Square-root law for scavenging geminate electrons: dilute iodonium salt in PMMA

PROBLEM

An electron beam creates isolated pairs, each an electron and its parent cation, in a model PMMA film with a dilute iodonium salt. A pair ends in one of two ways: the electron recombines with its cation at contact, or an iodonium ion captures it.

Premises
• The pair diffuses in its own Coulomb field, in a uniform dielectric. Different pairs do not interact.
• The salt is a uniform, undepleted sink. Capture is irreversible and first order, with rate k c per electron.
• Contact at r = a absorbs the pair at once.

Data
• temperature T = 300 K
• iodonium number density c = 10¹⁷ cm⁻³
• relative permittivity εr = 3 (assumed)
• initial separation r0 = 6 nm (assumed)
• contact radius a = 1 nm (assumed)
• relative diffusivity D = 10⁻⁵ cm²/s (assumed)
• capture coefficient k = 2 × 10⁻¹³ cm³/s (assumed)

The numerical results belong to this model.

Tasks
(a) Derive the captured fraction F for weak capture, to first order in √c.
(b) Evaluate F. How many of 10000 pairs give a capture, and how many of these captures are due to the √c term?
(c) At which c does the √c term raise F by 5 % above its limit for c → 0?
(d) Let half of the pairs start at 4 nm and half at 8 nm (assumed). Find the mean F.
(e) Check (b) against a numerical solution of the full equation.

SOLUTION

(a) Derivation

Step 1. Length scale.
The pair energy is U(r) = −e²/(4π ε0 εr r), with e the elementary charge. Define the Onsager radius r_c by U = −kB T r_c/r:

r_c = e²/(4π ε0 εr kB T).

Step 2. Equation for the captured fraction.
Let F(r) be the probability that a pair now at separation r ends by capture. The Einstein relation gives the radial drift velocity

v = −(D/kB T) dU/dr = −D r_c/r².

In a short time dt the electron is captured with probability k c dt; otherwise the pair moves on. Averaging F over this step gives

D [F″ + (2/r − r_c/r²) F′] + k c (1 − F) = 0.

Set ρ = 1 − F, the recombined fraction, and κ = √(k c/D), an inverse length. Then

ρ″ + (2/r − r_c/r²) ρ′ = κ² ρ, with ρ(a) = 1 and ρ(∞) = 0.

Step 3. Limit c → 0.
With zero right side the equation reads (r² exp(r_c/r) ρ′)′ = 0. Its solutions are a constant and exp(−r_c/r). The boundary values give

F = [exp(−r_c/r0) − exp(−r_c/a)] / [1 − exp(−r_c/a)].

For a ≪ r_c, with exp(−r_c/a) ≪ exp(−r_c/r0), this becomes

P0 = exp(−r_c/r0).

P0 is the escape probability. For c → 0 it is also the captured fraction, since an escaped electron has no other fate in the model.

Step 4. Inner region, r ≪ 1/κ.
The right side starts at order κ². At orders κ⁰ and κ¹ the solution with ρ = 1 at contact is therefore

ρ_in = 1 − A exp(−r_c/r).

For r ≫ r_c it tends to

ρ_in → (1 − A) + A r_c/r.

Step 5. Outer region, r ≫ r_c.
The Coulomb drift is a correction here. Without it, the decaying solution is

ρ_out = B exp(−κr)/r.

For r ≪ 1/κ it tends to

ρ_out → B/r − Bκ.

Step 6. Matching in r_c ≪ r ≪ 1/κ.
• 1/r terms at order κ⁰: A = 1, so B = r_c.
• Constant terms at order κ¹: 1 − A = −κ r_c, so A = 1 + κ r_c.

Step 7. Does the neglected drift change A at this order?
Put ρ_out into the drift term and solve for the next outer term. With its free coefficient fixed by matching, it is

ρ₂ = r_c² exp(−κr) [κ/(2r) − 1/(2r²)].

For small κr it expands to

ρ₂ → r_c² [−1/(2r²) + κ/r − 3κ²/4].

The first term matches the second-order term of exp(−r_c/r) in ρ_in. The second matches the κ r_c part of A in A r_c/r. The constant is of order κ², so A stands at order κ.

Result:

F = exp(−r_c/r0) [1 + r_c √(k c/D)].

Conditions: κ r_c ≪ 1, κ r0 ≪ 1, a ≪ r_c and exp(−r_c/a) ≪ exp(−r_c/r0).

Step 8. Meaning in time.
Let W(t) be the probability that a pair has not recombined by time t when no salt is present. Capture is first order and independent of the motion, so

F = ∫₀^∞ k c exp(−k c t) W(t) dt.

W never increases. Karamata's Tauberian theorem, with its monotone-density form, then turns the √c term into the long-time law

W(t) ≈ P0 [1 + r_c/√(πDt)].

The √c term thus counts electrons captured from pairs that would have recombined later. The slow t^(−1/2) tail of recombination is the origin of the square root.

(b) Numbers

Onsager radius:
r_c = (1.602 × 10⁻¹⁹ C)² / [4π × 8.854 × 10⁻¹² C²/(J m) × 3 × 1.381 × 10⁻²³ J/K × 300 K]
= 18.6 nm.

Limit c → 0:
P0 = exp(−18.6 nm / 6 nm) = 0.0453.

Capture rate:
k c = 2 × 10⁻¹³ cm³/s × 10¹⁷ cm⁻³ = 20000 s⁻¹.

Inverse length:
κ = √(20000 s⁻¹ / 10⁻⁵ cm²/s) = 4.47 × 10⁴ cm⁻¹ = 0.00447 nm⁻¹.

Conditions:
• κ r_c = 0.0830 and κ r0 = 0.0268, both below one tenth.
• exp(−r_c/a) = 8.64 × 10⁻⁹, less than one millionth of P0.

Captured fraction:
F = 0.0453 × (1 + 0.0830) = 0.0491.

Of 10000 pairs, 491 give a capture on average. The √c term supplies 37.6 of them.

Scaling of the √c term, P0 κ r_c:
• c = 6.25 × 10¹⁵ cm⁻³: 9.40 × 10⁻⁴
• c = 2.50 × 10¹⁶ cm⁻³: 0.00188
• c = 10¹⁷ cm⁻³: 0.00376

Each fourfold rise in c doubles the term. The slope dF/dc = P0 r_c √(k/D)/(2√c) grows without bound as c → 0, so a straight line in c cannot represent F near c = 0. A plot of F against √c has intercept P0, and its slope divided by its intercept is r_c √(k/D).

The captured fraction F rises from P0 along a straight line when the square-root law is plotted against √c, with c in units of 10¹⁷ cm⁻³. From each marked concentration to the next, c grows fourfold and the height above P0 doubles. Held fixed are T = 300 K, εr = 3, r0 = 6 nm, D = 10⁻⁵ cm²/s and k = 2 × 10⁻¹³ cm³/s.

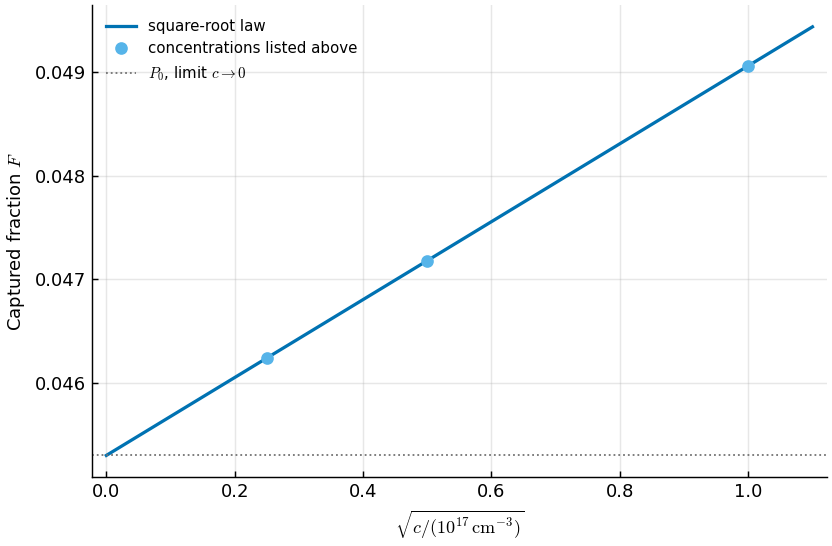

(c) Concentration for a set gain

Let δ be the relative rise of F above P0. From δ = r_c √(k c/D),

c = (D/k) (δ/r_c)².

Here D/k = 5.00 × 10⁷ cm⁻¹ and δ/r_c = 2.69 × 10⁴ cm⁻¹. Hence

c = 3.63 × 10¹⁶ cm⁻³.

The initial separation r0 drops out. The required c is proportional to D and inversely proportional to k.

(d) Two initial separations

The bracket in the result does not contain r0. It comes out of the average:

⟨F⟩ = ⟨exp(−r_c/r0)⟩ (1 + κ r_c).

• 4 nm: exp(−r_c/r0) = 0.00964
• 8 nm: exp(−r_c/r0) = 0.0982
• mean: 0.0539

⟨F⟩ = 0.0539 × (1 + 0.0830) = 0.0584.

The larger separation dominates the mean, while the relative gain κ r_c is the same for both groups.

(e) Numerical check

Use x = r/r_c and y = exp(−1/x). Since x² exp(1/x) d/dx = d/dy, the full equation becomes

d/dx (dρ/dy) = (κ r_c)² x² exp(1/x) ρ.

Take nodes x_n = (a/r_c) exp(n h), with h = ln(r0/a)/6, so that r0 falls on node 6. Integrating over one cell of width h in ln x gives

(ρ_{n+1} − ρ_n)/(y_{n+1} − y_n) − (ρ_n − ρ_{n−1})/(y_n − y_{n−1}) = (κ r_c)² h x_n³ exp(1/x_n) ρ_n.

Set ρ = 1 at r = a. Use 24 interior nodes and set ρ = 0 at the next node, which lies at r = 1750 nm. Solving the linear system gives

F = 1 − ρ(r0) = 0.04925 numerically,
F = 0.04906 from the square-root law.

They differ by 0.39 %. Leaving out the √c term would lower the law's value by 7.7 %, so the check resolves the term.

ANSWERS

(a) F = exp(−r_c/r0) [1 + r_c √(k c/D)]
(b) F = 0.0491; 491 captures from 10000 pairs, 37.6 of them due to the √c term
(c) c = 3.63 × 10¹⁶ cm⁻³
(d) ⟨F⟩ = 0.0584
(e) numerical F = 0.04925